# Energy-loss straggling in an electron gas: one driven mode, then the Fermi sphere

## Premises and conventions

- Gaussian formulas. For numbers in SI units, $e^2$ means $e^2/4\pi\varepsilon_0$.
- Jellium of density $n$ at $T=0$, with $k_F=(3\pi^2n)^{1/3}$, $v_F=\hbar k_F/m$, $\omega_p^2=4\pi ne^2/m$.
- A bare ion of charge $Ze$ moves on a straight line at constant, nonrelativistic speed $v$. The response is linear, so results are of order $Z^2$.
- $\Omega^2$ is the variance of the energy lost over a path $\ell$.
- Loss function: $L(q,\omega)=\mathrm{Im}[-1/\varepsilon(q,\omega)]$.

The general statement is

$$\frac{\Omega^2}{\ell}=\frac{2\hbar Z^2e^2}{\pi v^2}\int_0^\infty\frac{dq}{q}\int_0^{qv}\omega^2L(q,\omega)\,d\omega .$$

In the random-phase approximation it has two limits, with $\Omega_B^2=4\pi nZ^2e^4\ell$ (Bohr):

$$\frac{\Omega^2}{\Omega_B^2}\to1\quad(v\gg v_F),\qquad \frac{\Omega^2}{\Omega_B^2}\to\frac32\Big(\frac{v}{v_F}\Big)^2\Big\langle\frac1{\varepsilon(q)^2}\Big\rangle_{0<q<2k_F}\quad(v\ll v_F).$$

Here $\varepsilon(q)$ is the static dielectric function in the same approximation.

## 1. Smallest model: one mode

One density oscillation of wavevector $\mathbf q$ and frequency $\omega$ feels the passing ion at frequency $\nu=\mathbf q\cdot\mathbf v$:

$$H=\hbar\omega\,b^\dagger b+g\,(b^\dagger e^{-i\nu t}+b\,e^{i\nu t}).$$

In the frame rotating at $\nu$, with $\delta=\omega-\nu$, the Hamiltonian is $\hbar\delta\,b^\dagger b+g(b+b^\dagger)$. Starting from the ground state, the mode stays in a coherent state whose amplitude obeys $i\dot\alpha=\delta\alpha+g/\hbar$. Hence

$$p=|\alpha|^2=\frac{4g^2}{\hbar^2\delta^2}\sin^2\frac{\delta t}{2}.$$

The number of quanta is Poisson distributed with mean $p$. The energy given to the mode therefore has

$$\text{mean}=\hbar\omega\,p,\qquad \text{variance}=(\hbar\omega)^2p .$$

**Numbers.** Take assumed values $gt/\hbar=$ 1 and $\delta t=$ 1.4. The closed form gives $p=$ 0.84697. The matrix exponential of the Hamiltonian, cut off at 30 levels, gives a mean quantum number of 0.84697 and a variance of 0.84697.

## 2. Many modes give the general formula

The ion couples to the electrons through

$$W=-\sum_{\mathbf q}\frac{4\pi Ze^2}{q^2V}\,\rho_{\mathbf q}^\dagger e^{-i\mathbf q\cdot\mathbf vt},\qquad \rho_{\mathbf q}^\dagger=\sum_je^{i\mathbf q\cdot\mathbf r_j}.$$

Let $A_j$ be the matrix element of $\rho_{\mathbf q}^\dagger$ from the ground state to excitation $j$. Then $|g_j|=4\pi Ze^2|A_j|/(q^2V)$. At $T=0$ and $\omega>0$ the loss function is

$$L(q,\omega)=\frac{4\pi^2e^2}{\hbar q^2V}\sum_j|A_j|^2\delta(\omega-\omega_j),$$

so that

$$\sum_jg_j^2\,\delta(\omega-\omega_j)=\frac{4\hbar Z^2e^2}{q^2V}L(q,\omega).$$

To order $Z^2$ each excitation contributes $(\hbar\omega_j)^2p_j$ to the variance. This also holds for an electron-hole pair, whose variance $(\hbar\omega_j)^2(p_j-p_j^2)$ differs at order $Z^4$.

For long times $p_j\to(2\pi t/\hbar^2)\,g_j^2\,\delta(\omega_j-\mathbf q\cdot\mathbf v)$. With $t=\ell/v$,

$$\frac{\Omega^2}{\ell}=\frac1v\int\frac{d^3q}{(2\pi)^3}\int_0^\infty d\omega\,(\hbar\omega)^2\,\frac{2\pi}{\hbar^2}\,\frac{4\hbar Z^2e^2}{q^2}\,L\,\delta(\omega-\mathbf q\cdot\mathbf v).$$

The angular integral of the delta function is $2\pi/(qv)$ for $\omega<qv$ and zero otherwise. The general formula follows.

## 3. One mode per wavevector: Bohr's value

Let the electrons be free and initially at rest. Each $q$ then has the single frequency $\omega_q=\hbar q^2/2m$. The f-sum rule $\int_0^\infty\omega L\,d\omega=\pi\omega_p^2/2$ fixes its weight:

$$L=\frac{\pi\omega_p^2}{2\omega_q}\,\delta(\omega-\omega_q).$$

The condition $\omega_q<qv$ means $q<2mv/\hbar$, and

$$\frac{\Omega^2}{\ell}=\frac{\hbar Z^2e^2\omega_p^2}{v^2}\int_0^{2mv/\hbar}\frac{\hbar q}{2m}\,dq=Z^2e^2m\,\omega_p^2=4\pi nZ^2e^4 .$$

In this model Bohr's value holds at every $v$.

**Independent check.** The Rutherford cross section for energy transfer $T$ to an electron at rest is $d\sigma=2\pi Z^2e^4\,dT/(mv^2T^2)$, with $T\le2mv^2$. Then $n\int T^2d\sigma=4\pi nZ^2e^4$.

**Numbers.** A proton of 1 MeV crosses a jellium film of 100 nm with assumed density 1.8 × 10²³ cm⁻³.

- $v=$ 1.38 × 10⁷ m/s and $v_F=$ 2.02 × 10⁶ m/s, so $v/v_F=$ 6.84.
- Bohr's standard deviation is $\Omega_B=$ 685 eV.

## 4. Filled Fermi sphere: one closed form for all speeds

Now let the free electrons fill the Fermi sphere. Define

$$z=\frac{q}{2k_F},\quad w=\frac{\omega}{qv_F},\quad u=\frac{v}{v_F},\quad \kappa=a_0k_F,\quad a_0=\frac{\hbar^2}{me^2}.$$

Energy conservation fixes the component of the initial wavevector along $\mathbf q$ at $k_F(w-z)$, and that of the final one at $k_F(w+z)$. Allowed initial states fill a disc of the sphere, less the part whose final states are occupied. With $P(s)=\max(0,1-s^2)$ and two spin states,

$$L_0=\frac{P(z-w)-P(z+w)}{8\kappa z^3}.$$

The f-sum rule requires $\int_0^\infty w\,[P(z-w)-P(z+w)]\,dw=4z/3$, which this spectrum fulfils.

In these variables the general formula reads, for any $L$,

$$\frac{\Omega^2}{\Omega_B^2}=\frac{12\kappa}{u^2}\int_0^\infty z^2dz\int_0^uw^2L\,dw .$$

Insert $L_0$ and integrate over $z$ first:

$$\int_0^\infty\frac{dz}{z}\,[P(z-w)-P(z+w)]=2w+(1-w^2)\ln\left|\frac{1+w}{1-w}\right| .$$

The remaining integral over $w$ is elementary. The result is $R_0(u)=\Omega^2/\Omega_B^2=3I(u)/(2u^2)$ with

$$I(u)=\frac{2u^4}{5}+\frac{2u^2}{15}+\Big(\frac{u^3}{3}-\frac{u^5}{5}\Big)\ln\left|\frac{1+u}{1-u}\right|+\frac{2}{15}\ln|1-u^2| .$$

Its two ends are

$$R_0\to\frac32u^2\quad(u\to0),\qquad R_0=1+\frac{1}{u^2}\Big(\frac25\ln u+\frac{16}{75}\Big)+O(u^{-4})\quad(u\to\infty).$$

These are the two limits of the general statement with $\varepsilon(q)=1$ in the slow one. The factor $u^2$ comes from the filled sphere: at low frequency the number of allowed pairs grows as $\omega$.

The straggling of the filled sphere does not simply level off at Bohr's value: it overshoots, passes through a maximum above $v_F$ and then approaches 1 from above. The plot shows $R_0$ against $u=v/v_F$ without screening, together with the smaller of its two leading limits, $\frac32u^2$ and 1. In this model the ratio depends on $u$ alone, so no density needs to be fixed.

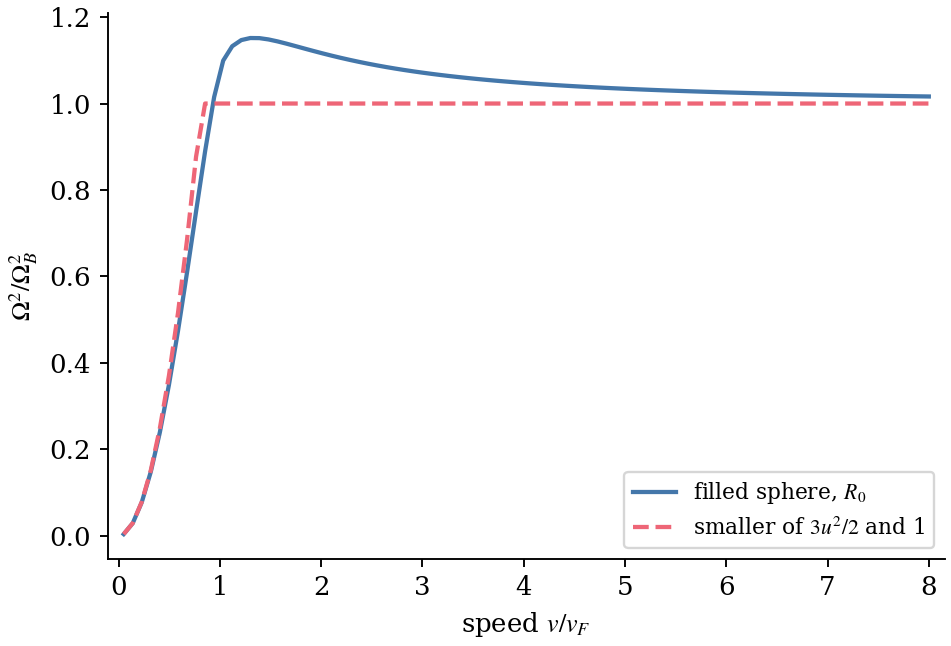

**Numbers.** For the same proton and film, $R_0=$ 1.021. The standard deviation of this model is 692 eV, which is above Bohr's value.

## 5. Adding screening

In the random-phase approximation (RPA), $\varepsilon=\varepsilon_1+i\varepsilon_2$ with $\varepsilon_2=L_0$ and

$$\varepsilon_1=1+\frac{1}{\pi\kappa z^2}\left[\frac12+\frac{h(z-w)+h(z+w)}{8z}\right],\qquad h(s)=(1-s^2)\ln\left|\frac{s+1}{s-1}\right| .$$

The loss function is $L=\varepsilon_2/(\varepsilon_1^2+\varepsilon_2^2)$.

**Slow ion.** As $u\to0$, every $w\le u$ is small. For $z<1$ the bracket in $L_0$ becomes $4zw$, and $\varepsilon$ in the denominator becomes the static $\varepsilon(q)$. For $z>1$ the bracket vanishes. Therefore

$$\frac{\Omega^2}{\Omega_B^2}\to\frac{6}{u^2}\int_0^uw^3dw\int_0^1\frac{dz}{\varepsilon^2}=\frac32u^2\int_0^1\frac{dz}{\varepsilon^2},$$

and the last integral is the mean of $1/\varepsilon(q)^2$ over $0<q<2k_F$.

A closed form follows from Thomas–Fermi screening, $\varepsilon=1+a^2/z^2$ with $a^2=1/(\pi\kappa)$:

$$\Big\langle\frac1{\varepsilon^2}\Big\rangle_{TF}=1-\frac{3a}{2}\arctan\frac1a+\frac{a^2}{2(1+a^2)} .$$

At the assumed density this is 0.213. The static RPA function, $\varepsilon_1$ at $w=0$, gives the larger mean 0.254.

**Fast ion.** Bohr's limit survives screening. Since $L\ge0$, the f-sum rule gives

$$\int_0^{qv}\omega^2L\,d\omega\le qv\int_0^\infty\omega L\,d\omega=\frac{\pi}{2}\omega_p^2\,qv .$$

Wavevectors below $q_c$ thus contribute at most the fraction $\hbar q_c/(mv)$ of Bohr's value. Fix this fraction and let $v\to\infty$. All remaining $q$ grow with $v$, so $\varepsilon\to1$ and $L\to L_0$. The spectrum $L_0$ lies within $|w-z|\le1$ for $z>1$, so its relative width vanishes as $1/z$. It becomes the single line of section 3. Letting the fraction go to zero afterwards leaves Bohr's value.

## 6. Comparison

The slow case is a proton at $v/v_F=$ 0.05 in the same jellium. The last row evaluates the double integral with the full RPA loss function.

| Model | $v/v_F$ | $\Omega^2/\Omega_B^2$ |
|---|---|---|
| Electrons at rest, one mode per $q$ | 6.84 | 1 |
| Filled sphere, no screening, $R_0$ | 6.84 | 1.02 |
| Filled sphere, no screening, $R_0$ | 0.05 | 0.00375 |
| Slow limit, static RPA screening | 0.05 | 9.51 × 10⁻⁴ |
| General formula, full RPA | 0.05 | 9.53 × 10⁻⁴ |

The last two rows agree within one percent. The single oscillator supplies the law variance $=(\hbar\omega)^2p$. Free electrons at rest turn it into Bohr's value, the filled sphere adds the factor $\frac32(v/v_F)^2$ for slow ions, and static screening multiplies that factor by $\langle1/\varepsilon^2\rangle$.